\section*{Resolution law for neighbour-conditioned reading}

\subsection*{Statement}

A memory cell, the \emph{victim}, stores a level as a threshold voltage. A neighbouring cell, the \emph{aggressor}, is programmed afterwards, and its threshold rises by an amount $X$, the \emph{swing}. In neighbour-conditioned reading the aggressor is read first, its swing is assigned to one of $K$ bins, and the victim is read with a voltage chosen for that bin. The premises are the following.

\begin{enumerate}
\item There is one aggressor, and the coupling is linear. A victim whose threshold was $V_0$ before the aggressor was programmed has afterwards the threshold
\begin{equation}
V=V_0+gX ,
\label{eq:coupling}
\end{equation}
where the coupling $g>0$ is a known dimensionless constant.
\item The swing $X$ is uniformly distributed on $[0,S]$. It is independent of $V_0$ and of the level that the victim stores.
\item The bins are intervals with edges $0=a_0<a_1<\dots<a_K=S$, and reading the aggressor identifies without error the bin $k$ for which $a_{k-1}\le X<a_k$. The point $X=S$ belongs to the last bin.
\item When the aggressor lies in bin $k$, each read reference $R$ of the victim is replaced by $R+c_k$. The offset $c_k$ is a fixed voltage for that bin.
\end{enumerate}

Comparing $V$ with $R+c_k$ is equivalent to comparing the \emph{corrected threshold} $V-c_k=V_0+r$ with $R$, where
\begin{equation}
r=gX-c_k
\label{eq:residual}
\end{equation}
is the \emph{residual interference}. Its \emph{width} $W$ is the length of the smallest interval that contains the values of $r$ from all bins; it is a full width, from the lowest value to the highest. Its variance is written $\sigma^2$.

\paragraph{Resolution law.} Under premises 1 to 4, equal bins with offsets at the bin centres,
\begin{equation}
a_k=\frac{kS}{K},\qquad c_k=\Bigl(k-\frac12\Bigr)\frac{gS}{K},
\label{eq:design}
\end{equation}
leave a residual that is uniformly distributed about zero, with
\begin{equation}
W_K=\frac{gS}{K},\qquad \sigma_K^2=\frac{g^2S^2}{12K^2}.
\label{eq:law}
\end{equation}
Every other choice of $K$ bins and offsets has $W\ge W_K$ and $\sigma^2\ge\sigma_K^2$. Either bound is reached if and only if the bins are equal and the offsets are those of Eq.~\eqref{eq:design}, apart from one constant added to all of them.

\subsection*{Problem}

In a model flash array the aggressor swing is uniform over a range $S=5\,\mathrm{V}$, and the coupling is $g=0.04$. Two adjacent victim levels are to be distinguished. Before interference each level is taken to be uniformly distributed over an assumed width $u=0.25\,\mathrm{V}$. The lower level has the assumed centre $L=2\,\mathrm{V}$, and the upper level has the centre $L+P$, with an assumed pitch $P=0.36\,\mathrm{V}$. The \emph{gap} $G$ is the lowest corrected threshold of the upper level minus the highest corrected threshold of the lower level, so that a negative gap means overlap. The design requires a gap of at least $M=0.05\,\mathrm{V}$. Results that involve the assumed parameters are properties of this model.

\begin{enumerate}
\item[(a)] Derive the resolution law, and evaluate the residual width, variance and standard deviation for $K=1$, $2$, $3$, $4$ and $8$.
\item[(b)] Find the smallest number of bins that meets the gap requirement, and give the bin edges and the victim read voltages.
\item[(c)] Find the probability that a cell of the lower level is read as belonging to the upper level, for $K=1$ and for $K\ge2$, with the design of Eq.~\eqref{eq:design}.
\item[(d)] Four unequal bins have inner edges at $0.5\,\mathrm{V}$, $1.5\,\mathrm{V}$ and $3\,\mathrm{V}$, with offsets at the bin centres. Find the width, the variance and the gap.
\item[(e)] Replace premise 3 by a reading of the swing with an error that is uniform on $[-\delta,\delta]$ and independent of the swing and of the victim, with an assumed $\delta=0.1\,\mathrm{V}$. Find the width and the variance for the design of part (b), and the largest $\delta$ that this design tolerates. Decide whether equal bins still minimise the width.
\end{enumerate}

\subsection*{Answers}

\begin{enumerate}
\item[(a)] The width is $200\,\mathrm{mV}$ divided by $K$, and the standard deviation is $57.7\,\mathrm{mV}$ divided by $K$.
\item[(b)] The smallest number of bins is $4$. It gives a width of $50\,\mathrm{mV}$, a standard deviation of $14.4\,\mathrm{mV}$ and a gap of $60\,\mathrm{mV}$.
\item[(c)] The probability is $0.02025$ for $K=1$ and zero for $K\ge2$.
\item[(d)] The width is $80\,\mathrm{mV}$ and the variance is $333.3\,\mathrm{mV}^2$. The gap of $30\,\mathrm{mV}$ fails the requirement.
\item[(e)] The width is $58\,\mathrm{mV}$ and the variance is $212.3\,\mathrm{mV}^2$. The requirement is met up to $\delta=0.125\,\mathrm{V}$. For these four bins, equal lengths no longer minimise the width.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Proof of the law}

\paragraph{One bin.} Let bin $k$ have the length $\Delta_k=a_k-a_{k-1}$ and the midpoint $m_k=(a_{k-1}+a_k)/2$. By premise 2 it is occupied with probability $p_k=\Delta_k/S$, and within it $X$ is uniform with density $1/\Delta_k$. The lengths satisfy
\begin{equation}
\sum_{k=1}^{K}\Delta_k=S .
\label{eq:sum}
\end{equation}
Write the residual of Eq.~\eqref{eq:residual} as
\begin{equation}
r=g(X-m_k)+b_k,\qquad b_k=gm_k-c_k .
\label{eq:split}
\end{equation}
The first term is uniform on $[-g\Delta_k/2,\,g\Delta_k/2]$. Within bin $k$, therefore, $r$ fills an interval of length $g\Delta_k$ centred on $b_k$, and its mean is $b_k$. Its variance within the bin is
\begin{equation}
\operatorname{Var}(r\mid k)=\frac{g^2}{\Delta_k}\int_{-\Delta_k/2}^{\Delta_k/2}z^2\,dz=\frac{g^2\Delta_k^2}{12},
\label{eq:onebin}
\end{equation}
with $z=X-m_k$. The offset $c_k$ moves this interval without changing its length or the variance within it.

\paragraph{Width.} An interval that contains the residuals of all bins contains those of the longest bin. By Eq.~\eqref{eq:sum} the longest bin is at least as long as the average $S/K$. Hence
\begin{equation}
W\ \ge\ g\max_k\Delta_k\ \ge\ \frac{gS}{K}.
\label{eq:minimax}
\end{equation}
With centred offsets, $c_k=gm_k$, all $b_k$ vanish and the intervals are nested about zero, so the first inequality becomes an equality. The second is an equality if and only if all bins have the length $S/K$: if one were shorter, Eq.~\eqref{eq:sum} would force another to be longer. Equal bins thus minimise the worst width.

For equal bins the $K$ residual intervals have the same length $gS/K$. They fit into one interval of that length if and only if they coincide, which means that all $b_k$ are equal. With $b_k=0$ and $m_k=(k-\frac12)S/K$ the offsets are those of Eq.~\eqref{eq:design}. Each bin then yields the same uniform distribution on $[-W_K/2,\,W_K/2]$, and this is also the distribution of $r$ over all cells.

\paragraph{Variance.} By the law of total variance, $\sigma^2$ is the mean of the variances within the bins plus the variance of the bin means. With Eq.~\eqref{eq:onebin} and $\bar b=\sum_k p_kb_k$,
\begin{equation}
\sigma^2=\frac{g^2}{12S}\sum_{k=1}^{K}\Delta_k^3+\sum_{k=1}^{K}p_k\,(b_k-\bar b)^2 .
\label{eq:total}
\end{equation}
The cube arises because a bin contributes the square of its length to the variance and is occupied in proportion to its length. Put $\Delta=S/K$. Multiplying out the last term verifies the identity
\begin{equation}
\Delta_k^3=\Delta^3+3\Delta^2(\Delta_k-\Delta)+(\Delta_k-\Delta)^2(\Delta_k+2\Delta).
\label{eq:cubic}
\end{equation}
On summation over $k$ the first term gives $K\Delta^3=S^3/K^2$, and the second gives zero by Eq.~\eqref{eq:sum}. Equation~\eqref{eq:total} becomes
\begin{equation}
\sigma^2=\frac{g^2S^2}{12K^2}
+\frac{g^2}{12S}\sum_{k=1}^{K}(\Delta_k-\Delta)^2(\Delta_k+2\Delta)
+\sum_{k=1}^{K}p_k\,(b_k-\bar b)^2 .
\label{eq:excess}
\end{equation}
No term of either sum is negative. The first sum vanishes if and only if the bins are equal, and the second if and only if all $b_k$ are equal. This proves the variance in Eq.~\eqref{eq:law}, its minimality and the condition for equality, and completes the proof of the law.

\paragraph{Numbers.} For $K=1$ no information about the aggressor is used, and the single offset $c_1=gS/2$ removes the mean shift. The width is that of the whole interference,
\begin{equation}
W_1=gS=0.04\times 5\,\mathrm{V}=0.200\,\mathrm{V},
\end{equation}
and the standard deviation is
\begin{equation}
\sigma_1=\frac{gS}{\sqrt{12}}=\frac{200\,\mathrm{mV}}{\sqrt{12}}=57.7\,\mathrm{mV}.
\end{equation}
Equation~\eqref{eq:law} gives the remaining entries of the table. Its last column is the gap, derived in part (b).

\begin{center}
\begin{tabular}{cccccc}
\hline
$K$ & $S/K$ (V) & $W_K$ (mV) & $\sigma_K^2$ (mV$^2$) & $\sigma_K$ (mV) & $G$ (mV)\\
\hline
1 & $5.000$ & $200.0$ & $3333.3$ & $57.7$ & $-90.0$\\
2 & $2.500$ & $100.0$ & $833.3$ & $28.9$ & $10.0$\\
3 & $1.667$ & $66.7$ & $370.4$ & $19.2$ & $43.3$\\
4 & $1.250$ & $50.0$ & $208.3$ & $14.4$ & $60.0$\\
8 & $0.625$ & $25.0$ & $52.1$ & $7.2$ & $85.0$\\
\hline
\end{tabular}
\end{center}

Doubling the number of bins halves the width and divides the variance by four. Relative to $K=1$, conditioning removes the fraction $1-1/K^2$ of the interference variance.

\subsubsection*{(b) Number of bins and read voltages}

Let $r_{\min}$ and $r_{\max}$ be the ends of the range of the residual, so that $W=r_{\max}-r_{\min}$. By the independence in premise 2, both victim levels carry this whole range. The corrected thresholds of the lower level reach up to $L+u/2+r_{\max}$, and those of the upper level reach down to $L+P-u/2+r_{\min}$. Their difference is
\begin{equation}
G=P-u-W .
\label{eq:gap}
\end{equation}
Without interference the gap would be $P-u=110\,\mathrm{mV}$. The requirement $G\ge M$ leaves for the residual a width of at most $P-u-M=60\,\mathrm{mV}$. Since this allowance is positive, Eq.~\eqref{eq:law} shows that equal bins meet the requirement when
\begin{equation}
K\ \ge\ \frac{gS}{P-u-M}=\frac{200\,\mathrm{mV}}{60\,\mathrm{mV}}=3.33.
\label{eq:Kmin}
\end{equation}
The smallest such integer is $K=4$. Three equal bins give a gap of $43.3\,\mathrm{mV}$, which is less than $M$, and by Eq.~\eqref{eq:minimax} no other placement of three or fewer bins gives more. With four equal bins,
\begin{equation}
W_4=50\,\mathrm{mV},\qquad
\sigma_4=14.4\,\mathrm{mV},\qquad
G=60\,\mathrm{mV},
\end{equation}
and $93.75\,\%$ of the interference variance is removed.

The plot below shows the gap of Eq.~\eqref{eq:gap} for equal bins with centred offsets, drawn as a continuous function of $K$ at fixed $gS=200\,\mathrm{mV}$ and $P-u=110\,\mathrm{mV}$; only integer $K$ can be realised. The levels overlap for one bin and are separated for two, but the curve reaches the required $M=50\,\mathrm{mV}$ only at $K=3.33$, between three and four bins. Each further bin gains less than the one before, as the gap approaches its value $P-u$ without interference.

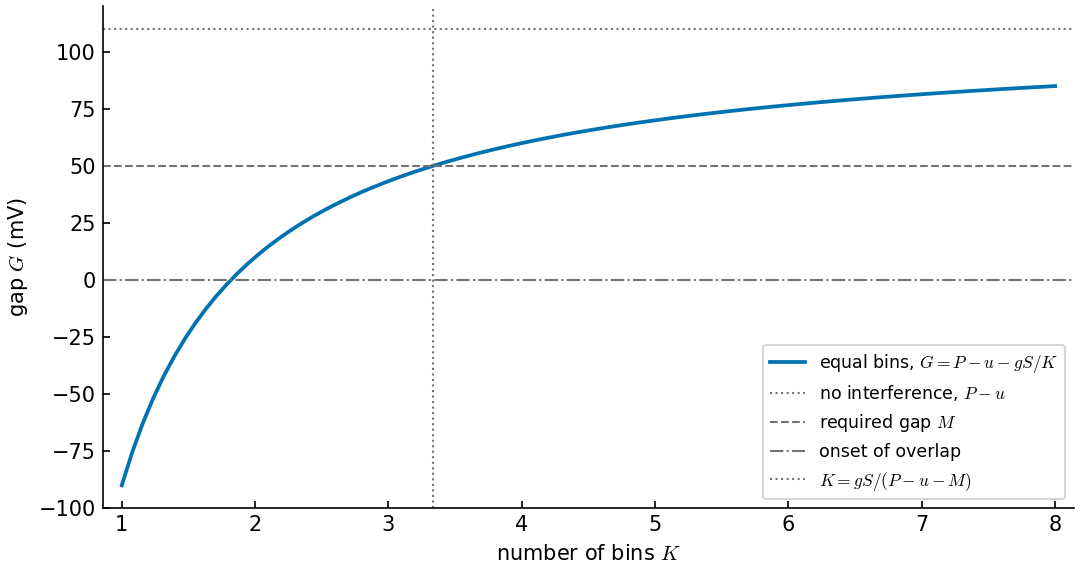

The residual is symmetric about zero, so the middle of the gap between the corrected levels lies at $R=L+P/2=2.180\,\mathrm{V}$. With the reference placed there, the voltages applied to the victim are
\begin{equation}
R_k=L+\frac P2+\Bigl(k-\frac12\Bigr)\frac{gS}{K}.
\label{eq:read}
\end{equation}

\begin{center}
\begin{tabular}{cccc}
\hline
Bin $k$ & Swing (V) & Offset $c_k$ (mV) & Read voltage $R_k$ (V)\\
\hline
1 & $0$ to $1.25$ & $25$ & $2.205$\\
2 & $1.25$ to $2.50$ & $75$ & $2.255$\\
3 & $2.50$ to $3.75$ & $125$ & $2.305$\\
4 & $3.75$ to $5.00$ & $175$ & $2.355$\\
\hline
\end{tabular}
\end{center}

The last row can be checked directly from Eq.~\eqref{eq:coupling}. Among victims whose aggressor lies in bin 4, the highest threshold of the lower level is $L+u/2+gS=2.325\,\mathrm{V}$, and the lowest threshold of the upper level is $L+P-u/2+ga_3=2.385\,\mathrm{V}$. They differ by $60\,\mathrm{mV}$, in agreement with Eq.~\eqref{eq:gap}, and $R_4$ lies midway between them.

\subsubsection*{(c) Probability of a wrong read}

Write the initial threshold of a cell in the lower level as $V_0=L+U$, with $U$ uniform on $[-u/2,\,u/2]$. With the read voltages of Eq.~\eqref{eq:read} the cell is assigned to the upper level when
\begin{equation}
U+r>\frac P2 .
\label{eq:wrong}
\end{equation}
By part (a), $r$ is uniform on $[-W_K/2,\,W_K/2]$, and by premise 2 it is independent of $U$. The pair $(U,r)$ is therefore uniform on a rectangle of area $uW_K$. The largest value of $U+r$ is $(u+W_K)/2$, so the error probability $p_{\mathrm e}$ is zero when $W_K\le P-u$.

For $0<P-u<W_K\le P+u$, Eq.~\eqref{eq:wrong} cuts a triangular corner from the rectangle. The residual must exceed $(P-u)/2$, and $U$ then runs from $P/2-r$ to $u/2$; the condition $W_K\le P+u$ keeps this lower limit within the range of $U$. Thus
\begin{equation}
p_{\mathrm e}=\frac{1}{uW_K}\int_{(P-u)/2}^{W_K/2}\Bigl(r-\frac{P-u}{2}\Bigr)\,dr
=\frac{(u+W_K-P)^2}{8\,u\,W_K}.
\label{eq:perr}
\end{equation}
The numerator is the square of the overlap $-G$. For $K=1$ the data satisfy the stated inequalities, and
\begin{equation}
p_{\mathrm e}=\frac{(90\,\mathrm{mV})^2}{8\times 250\,\mathrm{mV}\times 200\,\mathrm{mV}}=0.02025.
\end{equation}
Reversing the signs of $U$ and $r$ shows that a cell of the upper level is assigned to the lower one with the same probability. For $K=2$ the width is $100\,\mathrm{mV}$, which is less than $P-u$, so $p_{\mathrm e}=0$ for this and every larger $K$. In this model two bins remove the overlap, and four are needed to provide the gap $M$ as well.

\subsubsection*{(d) Unequal bins}

The given edges make bins of lengths $0.5\,\mathrm{V}$, $1.0\,\mathrm{V}$, $1.5\,\mathrm{V}$ and $2.0\,\mathrm{V}$. With centred offsets the first inequality of Eq.~\eqref{eq:minimax} is an equality, and the longest bin sets the width:
\begin{equation}
W=g\max_k\Delta_k=0.04\times 2.0\,\mathrm{V}=80\,\mathrm{mV}.
\end{equation}
Equation~\eqref{eq:gap} gives $G=30\,\mathrm{mV}$, which is less than $M$. All $b_k$ vanish, so Eq.~\eqref{eq:total} reduces to its first term:
\begin{equation}
\sigma^2=\frac{g^2}{12S}\sum_{k=1}^{4}\Delta_k^3
=\frac{(0.04)^2\times 12.5\,\mathrm{V}^3}{12\times 5\,\mathrm{V}}
=333.3\,\mathrm{mV}^2 .
\end{equation}
The standard deviation is $18.3\,\mathrm{mV}$. The variance exceeds $\sigma_4^2$ by $125.0\,\mathrm{mV}^2$, which is the value of the second term in Eq.~\eqref{eq:excess}.

These four unequal bins have a smaller variance than three equal bins but a larger width, as comparison with the table of part (a) shows. Width and variance are minimised by the same design, yet they can rank two other designs in opposite order. The gap follows the width.

\subsubsection*{(e) Error in reading the aggressor}

Let the bin be chosen from the reading $X+\nu$, where $\nu$ is uniform on $[-\delta,\delta]$. Readings below $0$ are assigned to the first bin and readings above $S$ to the last. Keep the edges and offsets of Eq.~\eqref{eq:design}, and take $K\ge2$ and $\delta\le\Delta=S/K$, as the data allow. The residual is $r=gz$, where $z=X-m_k$ is now measured from the midpoint of the bin that was chosen.

For a fixed error $\nu$, each inner edge acts on the true swing at $a_k-\nu$, while the ends $0$ and $S$ stay in place. The condition $\delta\le\Delta$ keeps the displaced edges within $[0,S]$. The variable $z$ then covers
\begin{equation}
\begin{array}{ll}
[-\Delta/2,\ \Delta/2-\nu] & \mbox{in the first bin,}\\[2pt]
[-\Delta/2-\nu,\ \Delta/2-\nu] & \mbox{in each of the $K-2$ inner bins,}\\[2pt]
[-\Delta/2-\nu,\ \Delta/2] & \mbox{in the last bin.}
\end{array}
\label{eq:ranges}
\end{equation}
As $\nu$ runs through its range, $z$ extends from $-\Delta/2-\delta$ to $\Delta/2+\delta$. The width is therefore
\begin{equation}
W=g\Bigl(\frac SK+2\delta\Bigr).
\label{eq:noisywidth}
\end{equation}

To average a function $f(z)$ at fixed $\nu$, integrate it over the intervals of Eq.~\eqref{eq:ranges} with density $1/S$. Exchanging the upper limits of the first and last integrals leaves their sum unchanged and turns them into one undisplaced and one displaced interval. Hence
\begin{equation}
\langle f\rangle_\nu=\frac1S\left[\int_{-\Delta/2}^{\Delta/2}f(z)\,dz+(K-1)\int_{-\Delta/2-\nu}^{\Delta/2-\nu}f(z)\,dz\right].
\end{equation}
Over the displaced interval the integral of $z$ is $-\Delta\nu$ and that of $z^2$ is $\Delta^3/12+\Delta\nu^2$. With $S=K\Delta$,
\begin{equation}
\langle z\rangle_\nu=-\frac{K-1}{K}\,\nu,\qquad
\langle z^2\rangle_\nu=\frac{\Delta^2}{12}+\frac{K-1}{K}\,\nu^2 .
\end{equation}
The error $\nu$ has mean zero and mean square $\delta^2/3$. The residual therefore has mean zero and the variance
\begin{equation}
\sigma^2=\frac{g^2S^2}{12K^2}+\frac{K-1}{K}\,\frac{g^2\delta^2}{3}.
\label{eq:noisyvar}
\end{equation}
Equations~\eqref{eq:noisywidth} and \eqref{eq:noisyvar} reduce to Eq.~\eqref{eq:law} at $\delta=0$. For $K=4$ and the assumed $\delta$,
\begin{equation}
W=0.04\times\bigl(1.25\,\mathrm{V}+2\times 0.1\,\mathrm{V}\bigr)=58\,\mathrm{mV},
\end{equation}
\begin{equation}
\sigma^2=208.3\,\mathrm{mV}^2+4.0\,\mathrm{mV}^2=212.3\,\mathrm{mV}^2 .
\end{equation}
The gap is $52\,\mathrm{mV}$ and still meets the requirement. Setting $G=M$ in Eq.~\eqref{eq:gap}, with the width of Eq.~\eqref{eq:noisywidth}, gives the largest tolerable error,
\begin{equation}
\delta_{\max}=\frac12\left(\frac{P-u-M}{g}-\frac SK\right)
=\frac12\bigl(1.50\,\mathrm{V}-1.25\,\mathrm{V}\bigr)=0.125\,\mathrm{V},
\end{equation}
which lies within the range $\delta\le\Delta$ of the derivation.

For $K\ge3$ there are inner bins, and the reading error widens the bins unequally. Provided that the end bins are at least $\delta$ long, the true swings assigned to an inner bin span $\Delta_k+2\delta$, whereas those assigned to an end bin span $\Delta_k+\delta$, because $X$ cannot leave $[0,S]$. These $K$ spans add up to $S+2(K-1)\delta$. They all take the common value
\begin{equation}
\Lambda=\frac{S+2(K-1)\delta}{K}
\end{equation}
if the end bins are given the length $\Lambda-\delta$ and the inner bins the length $\Lambda-2\delta$, which requires $\Lambda>2\delta$. With each offset set to $g$ times the midpoint of its span, the width is $g\Lambda$, smaller than that of Eq.~\eqref{eq:noisywidth} by $2g\delta/K$. With equal bins, an inner bin alone spans $S/K+2\delta$, so no choice of offsets gives a width below that of Eq.~\eqref{eq:noisywidth}. For $K\ge3$ and $0<\delta\le\Delta$, equal bins thus cease to minimise the width. For the data of the problem $\Lambda=1.40\,\mathrm{V}$, the two end bins are $1.30\,\mathrm{V}$ long and the two inner bins $1.20\,\mathrm{V}$ long; the width is $56\,\mathrm{mV}$ and the gap is $54\,\mathrm{mV}$.